# How fast shielding changes its name

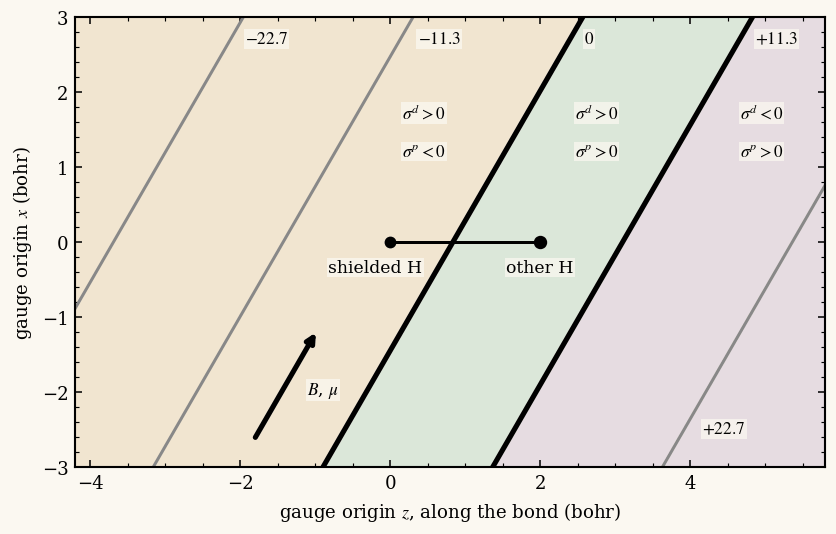

Electrons slightly weaken an applied magnetic field at a nucleus; the fraction removed, in parts per million (ppm), is the shielding $\sigma$. Theory splits it into a diamagnetic part $\sigma^d$, from the ground state alone, and a paramagnetic part $\sigma^p$, from the field's mixing-in of excited states. The split depends on the gauge origin, the point from which the field's vector potential is measured. The map shows this for one proton of H$_2^+$, calculated without relativity and with fixed nuclei. The field $B$ and the nuclear moment $\mu$ both lie along the arrow, 60° from the bond. Each line is labelled with $\sigma^p$ in ppm.

Slide the origin from the shielded proton to the other one: $\sigma^p$ changes sign on the way. The total stays fixed, and the map contains its value. On the right-hand black line $\sigma^d$ passes through zero, so the label there is the entire shielding.

## Reading the rate

The lines run parallel to the arrow because moving the origin along $B$ leaves the vector potential unchanged. Only a displacement across the field counts, and equal steps across it transfer equal amounts. For $B$ and $\mu$ along any one common direction,

$$\Delta\sigma^p=-\Delta\sigma^d=\frac{\alpha^2}{2}\,\mathbf F\cdot\mathbf d_\perp .$$

Here $\mathbf d_\perp$ is the part of the displacement perpendicular to $B$, $\alpha$ is the fine-structure constant, with $\alpha^2/2=26.6$ ppm in atomic units, and $\mathbf F$ is the electric field strength with which the electrons pull on the proton. At the equilibrium bond length this pull balances the repulsion from the other nucleus, so $F=Z/R^2$, where $Z$ is that nucleus's charge and $R$ its distance.

Test this on the map. Along the bond axis the black lines are about 2.3 bohr apart, hence $2.3\sin60^\circ\approx2.0$ bohr apart at right angles. Divide the difference between their labels by this distance and you get a little under 6 ppm per bohr. The law needs only the bond length, about 2.0 bohr:

$$26.6\times\frac{1}{2.0^2}\times\sin60^\circ\approx5.8\ \text{ppm per bohr}.$$

A slope that involves every excited state follows from a charge, a distance and an angle.

## A heavier neighbour

Now replace the other proton by a nucleus with $Z=9$, in a model hydride whose equilibrium bond is also 2.0 bohr. Turn $B$ and $\mu$ perpendicular to the bond and move the origin from the proton to the heavy nucleus. The whole displacement now counts:

$$\Delta\sigma^p=26.6\times\frac{9}{2.0^2}\times2.0\approx120\ \text{ppm}.$$

The diamagnetic part falls by the same 120 ppm. Published shieldings are usually averages over three perpendicular directions. The two across the bond transfer 120 ppm each and the one along it nothing, so the average transfer is 80 ppm. Before comparing two such averages of $\sigma^d$ for a proton, therefore, find both origins and correct for the averaged transfer; near a highly charged neighbour it can far exceed the chemical difference you are looking for.